## Dose error under deadbeat pulse-energy control

### Problem

A model EUV scanner moves a wafer at the constant speed $v$ = 250 mm/s through a rectangular illuminated slit. At the wafer the slit has the width $W$ = 2 mm along the scan and the length $L$ = 26 mm across it. The source fires at the rate $f$ = 50 kHz, and the target dose is $D_0$ = 40 mJ/cm². Each pulse is treated as instantaneous, with its energy spread uniformly over the slit. The dose at a point of the wafer is the sum of the fluences of the pulses that the point receives.

The energy that pulse $k = 1, 2, \dots$ delivers to the wafer is

$$E_k = E_0\,(1+e_k), \qquad e_k = c_k + n_k ,$$

where $E_0$ is the nominal energy, $e_k$ the relative energy error, $c_k$ the correction commanded by a controller and $n_k$ the noise of the source. The noise is additive and white, and its statistics do not depend on the commands. With angle brackets for the average over realisations of the noise,

$$\langle n_k\rangle = 0, \qquad \langle n_k^2\rangle = s^2, \qquad \langle n_j n_k\rangle = 0 \quad (j\neq k).$$

The assumed noise level of the model is $s$ = 5 %. The source follows each command without saturating, and the energy of each pulse is measured before the next one is commanded. The measurement is free of error unless a part of the problem says otherwise. The controller starts with pulse 1, and the points considered enter the slit after that pulse.

The *dose spread* $\sigma$ is the standard deviation of the relative dose error at a fixed point of the wafer. It must not exceed $\sigma_{\max}$ = 0.06 %.

**(a)** Find the number $N$ of pulses per point, the nominal pulse energy and the mean power at the wafer.

**(b)** Find the dose spread without control.

**(c)** Under *deadbeat control* each pulse is commanded to cancel the accumulated energy error of all earlier pulses. Derive the dose spread. Find also the spread of the single pulse energies and the correlation of the dose errors along the scan.

**(d)** With and without control, find the smallest $N$ and the highest scan speed that meet the tolerance at fixed $W$, $f$ and $D_0$. Take $s$ to be unchanged when $E_0$ is adjusted.

**(e)** Let the controller cancel the fraction $g$ of the accumulated error. Find the dose spread in the stationary state, determine the best $g$, and evaluate the spread for an assumed gain $g$ = 0.5.

**(f)** Return to deadbeat control, and let the energy sensor add white noise with an assumed standard deviation $\mu$ = 0.5 % of $E_0$, uncorrelated with the noise of the source. Find the dose spread and the largest $\mu$ that meets the tolerance.

**(g)** Replace the rectangular profile along the scan by a trapezoid with the same full width at half maximum $W$ and with linear edges of an assumed width $b$ = 0.2 mm each. Repeat the calculation of the dose spread for parts (b), (c) and (f).

### Solution

#### (a) Pulses per point and pulse energy

Between two pulses the wafer advances by

$$\Delta x = \frac{v}{f} = \frac{250\ \mathrm{mm/s}}{50\ \mathrm{kHz}} = 5\ \mu\mathrm{m}.$$

We count one edge of the slit as belonging to it and the other as lying outside. If $W$ is a whole multiple of $\Delta x$, every point of the wafer is then inside the slit for the same number of pulses,

$$N = \frac{W}{\Delta x} = \frac{Wf}{v} = \frac{(2\ \mathrm{mm})(50\ \mathrm{kHz})}{250\ \mathrm{mm/s}} = 400.$$

A point that enters the slit between pulses $m$ and $m+1$, with $m\ge 1$, receives the pulses $m+1,\dots,m+N$. The points with the same $m$ form a strip of width $\Delta x$ across the scan. Pulse $k$ contributes the fluence $E_k/(LW)$, so the dose of strip $m$ is

$$D_m = \frac{1}{LW}\sum_{k=m+1}^{m+N}E_k = \frac{NE_0}{LW}\,(1+\delta_m),$$

with the relative dose error

$$\delta_m = \frac{1}{N}\sum_{k=m+1}^{m+N} e_k . \tag{1}$$

The nominal dose $NE_0/(LW)$ equals the target if

$$E_0 = \frac{D_0LW}{N} = \frac{(40\ \mathrm{mJ/cm^2})(2.60\ \mathrm{cm})(0.200\ \mathrm{cm})}{400} = 52\ \mu\mathrm{J}.$$

The mean power at the wafer is $P = fE_0 = D_0Lv$ = 2.60 W.

#### (b) Dose spread without control

The dose errors in this problem are linear combinations $X=\sum_k a_k n_k$ of noise values with fixed coefficients. Such a combination has zero mean. In the average of its square the cross terms vanish, because different noise values are uncorrelated, and therefore

$$\langle X^2\rangle = \sum_{j,k}a_ja_k\langle n_jn_k\rangle = s^2\sum_k a_k^2 . \tag{2}$$

Without control $c_k=0$ and $e_k=n_k$. Equation (1) then contains $N$ noise values, each with the coefficient $1/N$, and Eq. (2) gives the variance $Ns^2/N^2$. The spread is

$$\sigma_0 = \frac{s}{\sqrt N} = \frac{5\,\%}{\sqrt{400}} = 0.250\,\%. \tag{3}$$

In units of dose this is $\sigma_0D_0$ = 0.100 mJ/cm². It is 4.17 times the allowed value, so the uncontrolled source fails the tolerance.

#### (c) Deadbeat control

Define the accumulated error after pulse $k$, in units of $E_0$, by

$$A_k = \sum_{j=1}^{k} e_j, \qquad A_0=0 .$$

The sum in Eq. (1) is the difference of two accumulated errors. Whatever the controller does,

$$\delta_m = \frac{A_{m+N}-A_m}{N}. \tag{4}$$

The deadbeat command is $c_k=-A_{k-1}$. Inserting it into $A_k = A_{k-1}+e_k$ gives

$$A_k = A_{k-1} + (-A_{k-1}+n_k) = n_k \qquad (k\ge 1). \tag{5}$$

After each pulse the accumulated error is thus the noise of that pulse alone. The noise of all earlier pulses has been cancelled, while $n_k$ was not yet known when pulse $k$ was commanded. Equations (4) and (5) give

$$\delta_m = \frac{n_{m+N}-n_m}{N}. \tag{6}$$

Two noise values remain, one from each edge of the slit. The term $n_{m+N}$ is the noise of the last pulse that the point receives; its correction arrives after the point has left the slit. The term $-n_m$ is the correction, carried by the first pulse that the point receives, of an error made before the point entered. Every other error is received together with its correction and drops out.

By Eq. (2) the variance of Eq. (6) is $2s^2/N^2$, and the dose spread under deadbeat control is

$$\boxed{\;\sigma_{\mathrm{db}} = \frac{\sqrt2\,s}{N}\;} \tag{7}$$

This result holds for a rectangular slit with a whole number of pulses per point, additive white noise, an error-free sensor, and a source that carries out each command on the next pulse. With the data of the problem,

$$\sigma_{\mathrm{db}} = \frac{\sqrt2\,(5\,\%)}{400} = 0.0177\,\%,$$

or $\sigma_{\mathrm{db}}D_0$ = 0.00707 mJ/cm². The tolerance is met. The ratio of Eqs. (3) and (7) is

$$\frac{\sigma_0}{\sigma_{\mathrm{db}}} = \sqrt{\frac N2} = 14.1,$$

so the controller lowers the dose spread whenever $N>2$.

**Single pulses.** For $k\ge2$, Eq. (5) gives

$$e_k = A_k-A_{k-1} = n_k-n_{k-1}. \tag{8}$$

It follows that $\langle e_k^2\rangle=2s^2$ and $\langle e_ke_{k+1}\rangle=-s^2$, and that errors two or more pulses apart are uncorrelated. The spread of the single pulse energies therefore rises from $s$ to $\sqrt2\,s$ = 7.07 %, which is 3.68 µJ. The dose spread falls because of the negative correlation between neighbours. A sum of $N$ consecutive errors contains $N$ variances and $N-1$ neighbouring pairs, each pair counted twice, so its variance is

$$N\,(2s^2)+2(N-1)(-s^2)=2s^2 ,$$

in agreement with Eq. (7).

**Correlation along the scan.** Consider two strips that are $l\ge1$ steps apart. Without control they share $N-l$ pulses if $l\le N$, and their dose errors have the correlation coefficient $1-l/N$. Under deadbeat control, Eq. (6) shows that $\delta_m$ and $\delta_{m+l}$ have no noise value in common unless $l=N$. In that case $n_{m+N}$ enters them with opposite signs, the covariance is $-s^2/N^2$, and the correlation coefficient is $-1/2$. The dose errors are thus anticorrelated at the distance $N\,\Delta x=W$ and uncorrelated at every other nonzero number of steps.

This change of correlation affects the dose step between adjacent strips. Without control,

$$\delta_{m+1}-\delta_m=\frac{n_{m+N+1}-n_{m+1}}{N},$$

with the spread $\sqrt2\,s/N$ = 0.0177 %. Under deadbeat control and for $N\ge2$ the same difference contains four distinct noise values, each with a coefficient $\pm1/N$, and its spread is $2s/N$ = 0.0250 %. The controller lowers the dose spread of each strip, but it raises the spread of the step between neighbours by the factor $\sqrt2$.

#### (d) Smallest pulse number and highest scan speed

Imposing $\sigma\le\sigma_{\max}$ on Eqs. (3) and (7) gives

$$N\ge\left(\frac{s}{\sigma_{\max}}\right)^2 \quad\text{(no control)}, \qquad N\ge\frac{\sqrt2\,s}{\sigma_{\max}} \quad\text{(deadbeat)}.$$

Here $s/\sigma_{\max}$ = 83.3. Rounding each bound up to a whole number gives $N_{\min}$. The highest speed is then $v_{\max}=Wf/N_{\min}$, and the power needed at the wafer to deliver the target dose at that speed is $P=D_0Lv_{\max}$.

| Control | $N_{\min}$ | $v_{\max}$ (mm/s) | $P$ (W) |
|---|---|---|---|
| none | 6945 | 14.4 | 0.150 |
| deadbeat | 118 | 847 | 8.81 |

To meet the tolerance without control, the model scanner would have to run slower than its given speed by the factor 17.4. With deadbeat control the tolerance allows a speed higher than the given one by the factor 3.39, provided that the power is raised by the same factor. The bound on $N$ is quadratic in $s/\sigma_{\max}$ without control and linear with it: halving the tolerance multiplies the first bound by four and the second by two.

#### (e) Partial cancellation

With the command $c_k=-gA_{k-1}$ and the abbreviation $r=1-g$, the accumulated error obeys

$$A_k = rA_{k-1}+n_k, \qquad\text{so that}\qquad A_k=\sum_{j=1}^{k}r^{\,k-j}n_j .$$

By Eq. (2) its variance is $s^2(1+r^2+\dots+r^{2k-2})$. This geometric series converges as $k\to\infty$ if $|r|<1$, that is, for $0<g<2$. The limit defines the stationary state, in which

$$\langle A^2\rangle=\frac{s^2}{1-r^2}.$$

Applying the recursion $N$ times writes $A_{m+N}$ as $r^NA_m$ plus a combination of the noise values $n_{m+1},\dots,n_{m+N}$. These are uncorrelated with $A_m$, and hence $\langle A_{m+N}A_m\rangle=r^N\langle A^2\rangle$. The variance of the difference in Eq. (4) is therefore $2\langle A^2\rangle(1-r^N)$, and

$$\sigma_g=\frac{\sqrt2\,s}{N}\,\sqrt{\frac{1-r^N}{1-r^2}} . \tag{9}$$

For $g=1$ we have $r=0$ and recover Eq. (7). For $g\to0$ we have $r\to1$; by l'Hôpital's rule the fraction under the root tends to $N/2$, and we recover Eq. (3).

For $N\ge3$ and $0<|r|<1$ the inequalities $r^N\le|r|^N<r^2$ hold, so the fraction under the root exceeds one. Among the controllers of this family, the deadbeat gain $g=1$ thus gives the smallest dose spread for any $N\ge3$.

For $g$ = 0.5 the root in Eq. (9) equals 1.15, and $\sigma_g$ = 0.0204 %, which meets the tolerance. At any fixed gain in the range $0<g<2$, the power $r^N$ tends to zero as $N$ grows. Since $1-r^2=g(2-g)$,

$$N\sigma_g\;\to\;\frac{\sqrt2\,s}{\sqrt{g(2-g)}}\qquad(N\to\infty).$$

Partial cancellation thus preserves the decrease as $1/N$ and changes its coefficient.

#### (f) Noise of the energy sensor

The sensor now reports $e_k+\eta_k$, where $\eta_k$ is white, with zero mean and variance $\mu^2$. The controller acts on the measured accumulated error

$$B_k=\sum_{j=1}^{k}(e_j+\eta_j), \qquad c_k=-B_{k-1}.$$

The step that led to Eq. (5) now gives

$$B_k=B_{k-1}+(-B_{k-1}+n_k)+\eta_k=n_k+\eta_k ,$$

and the true energy error of pulse $k\ge2$ is

$$e_k=-B_{k-1}+n_k=n_k-n_{k-1}-\eta_{k-1}. \tag{10}$$

The source noise still appears as a difference of successive values. Each sensor error appears once: the controller corrects an energy error that did not occur, and no later pulse undoes that correction. Inserting Eq. (10) into Eq. (1) gives

$$\delta_m=\frac1N\left(n_{m+N}-n_m-\sum_{k=m}^{m+N-1}\eta_k\right).$$

The two kinds of noise are uncorrelated, so their variances add:

$$\sigma_{\mathrm{sen}}^2=\frac{2s^2}{N^2}+\frac{\mu^2}{N}. \tag{11}$$

The sensor term has the form of Eq. (3), with $\mu$ in place of $s$. Numerically,

$$\sigma_{\mathrm{sen}}=\sqrt{(0.0177\,\%)^2+(0.0250\,\%)^2}=0.0306\,\%,$$

which still meets the tolerance. The two terms of Eq. (11) are equal at

$$N_*=\frac{2s^2}{\mu^2}=200.$$

For $N>N_*$, as in this problem, the sensor term is the larger one, and as $N\to\infty$ the spread approaches $\mu/\sqrt N$.

Solving $\sigma_{\mathrm{sen}}\le\sigma_{\max}$ for $\mu$ at the given $N$ yields

$$\mu\le\sqrt{N\sigma_{\max}^2-\frac{2s^2}{N}}=1.15\,\%.$$

At the assumed $\mu$, the same condition is the quadratic inequality $\sigma_{\max}^2N^2-\mu^2N-2s^2\ge0$ for the pulse number. Its positive solutions are

$$N\ge\frac{\mu^2+\sqrt{\mu^4+8s^2\sigma_{\max}^2}}{2\sigma_{\max}^2}.$$

The sensor noise thus raises $N_{\min}$ from 118 to 158 and lowers the highest speed to 633 mm/s.

The dose spread falls as $1/\sqrt N$ without control and as $1/N$ under deadbeat control, but with a noisy sensor it bends over near $N_*$ and approaches the slower decrease $\mu/\sqrt N$. The figure shows Eqs. (3), (7) and (11) and the sensor term alone for the rectangular slit, with $s$ = 5 % and $\mu$ = 0.5 % held fixed. The tolerance is first met at $N$ = 118 under deadbeat control with an error-free sensor, at 158 with the noisy sensor, and only at 6945 without control.

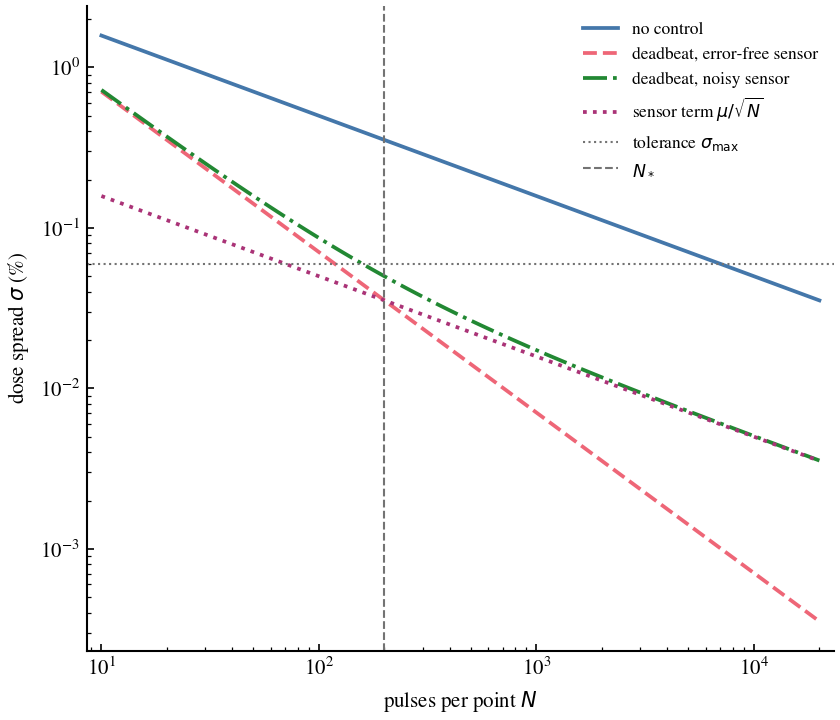

#### (g) Trapezoidal slit

The profile, normalised to a peak of one, rises linearly over the distance $b$, is flat over $W-b$ and falls linearly over $b$. Its integral along the scan is $W$, so the peak fluence of pulse $k$ is still $E_k/(LW)$. Each edge spans

$$M=\frac{b}{\Delta x}=\frac{200\ \mu\mathrm{m}}{5\ \mu\mathrm{m}}=40$$

steps. The derivation below holds for whole numbers $M$ and $N$ with $1\le M<N$.

At its $j$-th pulse a point lies at the distance $(j-1+\varphi)\,\Delta x$ from the foot of the entrance edge. The phase $\varphi$, with $0\le\varphi<1$, specifies where the point lies within its strip. Let $w_j$ be the height of the profile at that position, and define

$$u_j=\frac{j-1+\varphi}{M},\qquad j=1,\dots,M .$$

The weights $w_j$ are then the $M$ values $u_j$ on the rising edge, $N-M$ values equal to one on the plateau, and the $M$ values $1-u_j$ on the falling edge. For all other $j$ we set $w_j=0$. The weights of the two edges add in pairs to one, so $\sum_jw_j=N$ for every phase. The nominal dose is unchanged, and Eq. (1) becomes

$$\delta_m=\frac1N\sum_j w_j\,e_{m+j}.$$

Insert Eq. (10), and shift the summation index by one in the term that contains $n_{m+j-1}$. This summation by parts gives

$$\delta_m=\frac1N\sum_j(w_j-w_{j+1})\,n_{m+j}-\frac1N\sum_jw_j\,\eta_{m+j-1}.$$

Under deadbeat control the source noise is weighted by the steps of the profile, and the sensor noise by its height. With the sums

$$S_1=\sum_j(w_j-w_{j+1})^2,\qquad S_2=\sum_jw_j^2 ,$$

Eq. (2) gives

$$\sigma^2=\frac{s^2S_1+\mu^2S_2}{N^2}\quad\text{(deadbeat)},\qquad \sigma^2=\frac{s^2S_2}{N^2}\quad\text{(no control)}. \tag{12}$$

A rectangle has two unit steps and $N$ unit weights. Its sums are $S_1=2$ and $S_2=N$, and Eq. (12) reproduces Eqs. (3), (7) and (11).

On each edge of the trapezoid the steps have the magnitudes $\varphi/M$ once, $1/M$ a total of $M-1$ times, and $(1-\varphi)/M$ once. Hence

$$S_1=\frac{2\left[\varphi^2+(M-1)+(1-\varphi)^2\right]}{M^2}=\frac2M-\frac{4\varphi(1-\varphi)}{M^2}.$$

For $S_2$ we pair the two edges again and use $u^2+(1-u)^2=1-2u(1-u)$. The sums of the integers from $0$ to $M-1$ and of their squares are $M(M-1)/2$ and $M(M-1)(2M-1)/6$, which give

$$\sum_{j=1}^{M}u_j(1-u_j)=\frac{M^2-1}{6M}+\frac{\varphi(1-\varphi)}{M}.$$

It follows that

$$S_2=N-2\sum_{j=1}^{M}u_j(1-u_j)=N-\frac{M^2-1}{3M}-\frac{2\varphi(1-\varphi)}{M}.$$

Since $\varphi(1-\varphi)\ge0$, both sums are largest at $\varphi=0$, and points with this phase have the largest dose spread. There $S_1=2/M$ = 0.0500 and $S_2$ = 386.7. With an error-free sensor their spread under deadbeat control is

$$\sigma_{\mathrm{trap}}=\frac{s}{N}\sqrt{\frac2M}=\frac{\sigma_{\mathrm{db}}}{\sqrt M}. \tag{13}$$

Equation (12) gives the following dose spreads for the model, to be compared with $\sigma_{\max}$ = 0.06 %.

| Control | Rectangle, $\sigma$ (%) | Trapezoid at $\varphi=0$, $\sigma$ (%) | Tolerance |
|---|---|---|---|
| none | 0.2500 | 0.2458 | failed by both |
| deadbeat, error-free sensor | 0.0177 | 0.0028 | met by both |
| deadbeat, noisy sensor | 0.0306 | 0.0247 | met by both |

Without control the sloping edges divide the spread by $\sqrt{N/S_2}$ = 1.017. Under deadbeat control with an error-free sensor they divide it by $\sqrt M$ = 6.32, because the two noise values of Eq. (6) are each replaced by an average over $M$ values. The sensor noise enters through $S_2$ and is reduced in the same proportion as the noise of the uncontrolled source. With the noisy sensor the edges therefore divide the total spread by 1.24, and the sensor's share of the dose variance rises from 66.7 % for the rectangle to 98.7 % for the trapezoid.